# How much undercut keeps a lift-off deposit off the resist sidewall?

I want to make a nickel mask by lift-off on a small silicon chip, centred under the evaporation source. The resist is a bilayer: a thin top layer overhangs a lower layer that has been developed back sideways. Nickel must land on the substrate without touching the sidewall of the lower layer.

Treating the source as a point on the axis, I drew a line from it past the lip of the overhang. With $h$ the height of the overhang above the substrate, $H$ the vertical distance from the overhang up to the source and $X$ the lateral offset of the lip from the source axis, similar triangles give an undercut of $hX/H$. My source is a disk of radius $a$, though. Does its size matter, and what undercut do I need?

---

## Answer

The size matters. On the side of the opening that faces away from the axis, the undercut $u$ has to satisfy

$$u>\frac{h\,(X+a)}{H}.$$

The point-source estimate is too small by $ha/H$. With that estimate, the foot of the sidewall still has a view of half the source disk. The derivation below shows that the condition is sufficient, that a smaller undercut puts nickel on the wall, and how high up the wall the nickel then reaches.

### Premises and coordinates

1. The substrate is the plane $z=0$. The overhang is a rigid, opaque sheet of zero thickness in the plane $z=h$.
2. The source is a flat disk of radius $a$ in the plane $z=h+H$, centred on the axis $x=y=0$. Thus $H$ is measured from the overhang, not from the substrate. Every element of the disk emits with non-zero intensity in every downward direction.
3. Atoms are points that travel in straight lines and stick where they first hit.
4. The opening is a slot $X-w\le x\le X$, with $X\ge 0$, treated as infinitely long in $y$. Its outward edge, the lip, is at $x=X$, and the overhang continues from there to larger $x$.
5. The sidewall of the lower layer is vertical and stands at $x=X+u$. This defines the undercut $u\ge 0$. The space between the sidewall and the slot is empty before deposition.
6. The slot is at least as wide as the threshold: $w\ge h(X+a)/H$. Step 3 uses this to ensure that the other edge of the slot hides no part of the disk; step 2 does not use it.

For a point below the overhang I use its depth $\zeta=h-z$, which runs from $0$ at the overhang to $h$ at the substrate.

### Step 1: where a ray goes after passing the slot

Take an atom that leaves the source at lateral position $x_s$ and crosses the plane of the overhang at $x_o$. Over the vertical distance $H$ it moves sideways by $x_o-x_s$. Its path is straight, so over a further drop $\zeta$ it moves sideways by the fraction $\zeta/H$ of that amount:

$$x(\zeta)=x_o+\frac{\zeta}{H}\,(x_o-x_s).$$

The $y$ coordinates of the source point and of the crossing point don't enter. A straight edge therefore poses a problem in $x$ and $z$ alone, even though the source is a two-dimensional disk.

### Step 2: the furthest reach, and why the condition is sufficient

The position $x(\zeta)$ is linear in both $x_o$ and $x_s$, with

$$\frac{\partial x}{\partial x_o}=1+\frac{\zeta}{H}>0,\qquad \frac{\partial x}{\partial x_s}=-\frac{\zeta}{H}\le 0.$$

It is largest when $x_o$ is as large as possible and $x_s$ as small as possible. The slot allows $x_o\le X$, and the disk allows $x_s\ge -a$. Hence every atom that gets below the overhang obeys

$$x(\zeta)\le X+\frac{\zeta}{H}\,(X+a).$$

The extreme ray starts at the far rim of the source, on the other side of the axis, and grazes the lip. This is where the plus sign in $X+a$ comes from: the lateral run of this ray is the offset of the lip plus the radius of the disk.

Since $X+a>0$, the right-hand side grows with depth and is largest at the substrate, $\zeta=h$. So for all depths

$$x(\zeta)-X\le u_0,\qquad u_0\equiv\frac{h\,(X+a)}{H}.$$

If $u>u_0$, then $x(\zeta)<X+u$ at every depth, and no atom reaches the sidewall. The clear gap between the wall and the region that atoms can reach is at least $u-u_0$.

This conclusion survives the growth of the film:

- Nickel that collects on the overhang can block rays, but it opens no new ones.
- Nickel that collects on the substrate stops later atoms at a smaller depth, where the bound on $x$ is tighter than at the substrate.

Every atom deposited below the overhang therefore stays within the same bound.

### Step 3: looking back from below, and why less is not enough

For the converse, take a point under the overhang, at distance $v\ge 0$ outward from the lip and at depth $\zeta>0$, so that $x=X+v$. Which source points can it see at the start of deposition?

The line from this point to a source point $x_s$ crosses the plane of the overhang at

$$x_c=\frac{H\,(X+v)+\zeta\,x_s}{H+\zeta}.$$

The view past the lip is free if $x_c\le X$. Multiplying by $H+\zeta$ and cancelling $HX$ gives

$$Hv+\zeta x_s\le\zeta X\quad\Longrightarrow\quad x_s\le X-\frac{vH}{\zeta}.$$

The other edge of the slot requires $x_c\ge X-w$, which by the same algebra means

$$x_s\ge X-\frac{vH}{\zeta}-w\,\frac{H+\zeta}{\zeta}.$$

This second limit hides no part of the disk. From premise 6 and $\zeta\le h$,

$$w\,\frac{H+\zeta}{\zeta}\ge\frac{h}{\zeta}\,\frac{H+\zeta}{H}\,(X+a)\ge X+a,$$

so the second limit lies at or below $X-(X+a)=-a$, the rim of the disk.

What the point sees is therefore the part of the disk with $x_s\le X-vH/\zeta$. This part has a non-zero area exactly when the limit lies above $-a$:

$$X-\frac{vH}{\zeta}>-a\quad\Longleftrightarrow\quad v<\frac{\zeta\,(X+a)}{H}.$$

Now put the point on the sidewall, $v=u$, and suppose $u<u_0$. The inequality then holds for all depths

$$\frac{uH}{X+a}<\zeta\le h.$$

Each wall point in this range sees a finite area of the source. The visible source points have $x_s\le X$, so for $u>0$ their atoms arrive from the open side of the wall and hit its face. For $u=0$ the same is true of all visible points except those on the line $x_s=X$, which has no area. By premise 2 the arriving flux is positive, and nickel sticks to the wall from the start. The coated strip begins at the substrate and initially reaches up to the height

$$z_*=h-\frac{uH}{X+a}.$$

At equality, $u=u_0$, this strip has shrunk to zero height. The substrate still receives nickel at every $v<u_0$, so the edge of the deposit runs right up to the foot of the wall. The strict inequality is what leaves a gap.

### Step 4: what the point-source estimate misses

The visible part of the disk also shows how the deposit fades out under the overhang. Let

$$c=\frac{1}{a}\left(X-\frac{vH}{h}\right)$$

be the visibility limit for a substrate point, in units of the disk radius. At $x_s=at$ the disk has the chord $2a\sqrt{1-t^2}$. For $-1\le c\le 1$ the visible fraction of its area is

$$f(c)=\frac{2}{\pi}\int_{-1}^{c}\sqrt{1-t^2}\,dt=\frac12+\frac{c\sqrt{1-c^2}+\arcsin c}{\pi}.$$

Three positions follow, the first for $X\ge a$:

| Distance under the lip | $c$ | Visible fraction of the source |
|---|---|---|
| $v=h(X-a)/H$ | $1$ | all |
| $v=hX/H$ | $0$ | half |
| $v=h(X+a)/H$ | $-1$ | none |

The middle line is your estimate. It marks the centre of a half-shadow of total width $2ah/H$, whereas the wall has to stand beyond its outer end. If you set $u=hX/H$, the coated strip reaches up to

$$z_*=h-\frac{hX}{X+a}=\frac{ha}{X+a}.$$

Near the outer end the view closes smoothly. Put $c=-1+\varepsilon$ and $t=-1+s$. Then $1-t^2=2s-s^2$, and for $\varepsilon\to0$ the leading term is

$$f\simeq\frac{2}{\pi}\int_0^{\varepsilon}\sqrt{2s}\,ds=\frac{4\sqrt2}{3\pi}\,\varepsilon^{3/2},\qquad \varepsilon=\frac{H\,(u_0-v)}{ha}.$$

The visible fraction thus goes to zero with zero slope at $v=u_0$. The boundary is still sharp in position, because beyond it the visible area vanishes.

### Step 5: the other edge, and the whole chip

The inward edge of the slot is at $X_i=X-w$. Take $X_i\ge 0$, so that the slot lies on one side of the axis. There the overhang extends towards the axis. Reflecting $x\to-x$ leaves the disk unchanged and turns this edge into an outward-facing one with offset $-X_i$. The bound of step 2 holds for either sign of the offset, so the reach under this edge at depth $\zeta$ is at most

$$\frac{\zeta\,(a-X_i)}{H}.$$

- If $X_i\ge a$, no atom gets under the inward edge, and any positive undercut suffices there.
- If $X_i<a$, an undercut $u>h(a-X_i)/H$ suffices. This threshold is no larger than $u_0$, because $(X+a)-(a-X_i)=X+X_i\ge0$.

With equal undercut on both sides, the outward edge sets the requirement. Since $u_0$ grows with $X$, the outward edge furthest from the axis sets it for the whole chip. For a centred square chip of side $L$ with slots parallel to its sides, no edge has an offset above $L/2$, so one undercut serves every slot if

$$u>\frac{h}{H}\left(\frac{L}{2}+a\right).$$

If your distance $D$ is measured from the source to the substrate instead, insert $H=D-h$.

### Numerical illustration: nickel mask on a centred chip

Take a square silicon chip of side 10 mm, centred on the source axis, with the overhang 800 nm above the substrate and the source 400 mm above the overhang. For the source I use an assumed disk radius of 4 mm. The slots are 500 nm wide and parallel to the chip sides. The worst case is an outward edge at the rim of the chip, $X=L/2=$ 5 mm.

The required undercut is

$$u_0=\frac{h\,(X+a)}{H},\quad\text{which gives}\quad u>$$ 18 nm.

The slot is wider than this, so premise 6 is met. At this position the inward edge lies further from the axis than the disk radius, so no nickel gets under it.

The plot below shows what fraction of the source a substrate point sees at the start of deposition, against its distance $v$ under the lip of this outermost edge, with $h=$ 800 nm, $H=$ 400 mm and $a=$ 4 mm. At the point-source estimate, $v=$ 10 nm, half the disk is still in view, and the view closes only at the threshold of 18 nm.

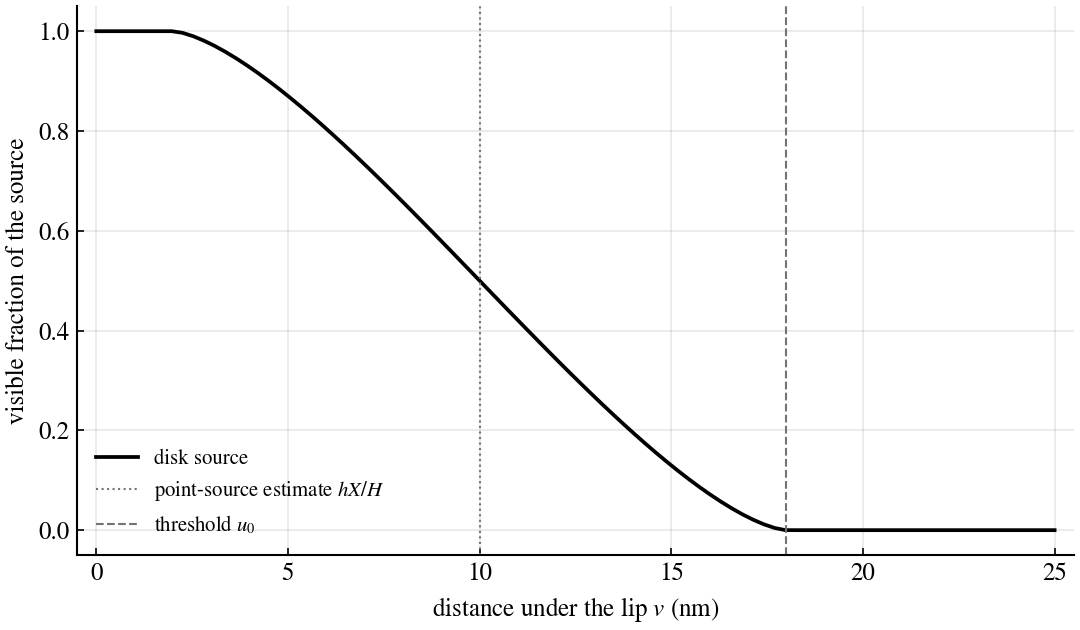

| Undercut at the outermost edge | Result in this model |
|---|---|
| 10 nm (point-source estimate $hX/H$) | nickel on the wall up to 356 nm above the substrate |
| 18 nm (threshold) | edge of the deposit at the foot of the wall |
| 100 nm (chosen value) | wall clear, with a gap of 82 nm |

An undercut of 100 nm therefore keeps the nickel off the sidewall at every slot on this chip.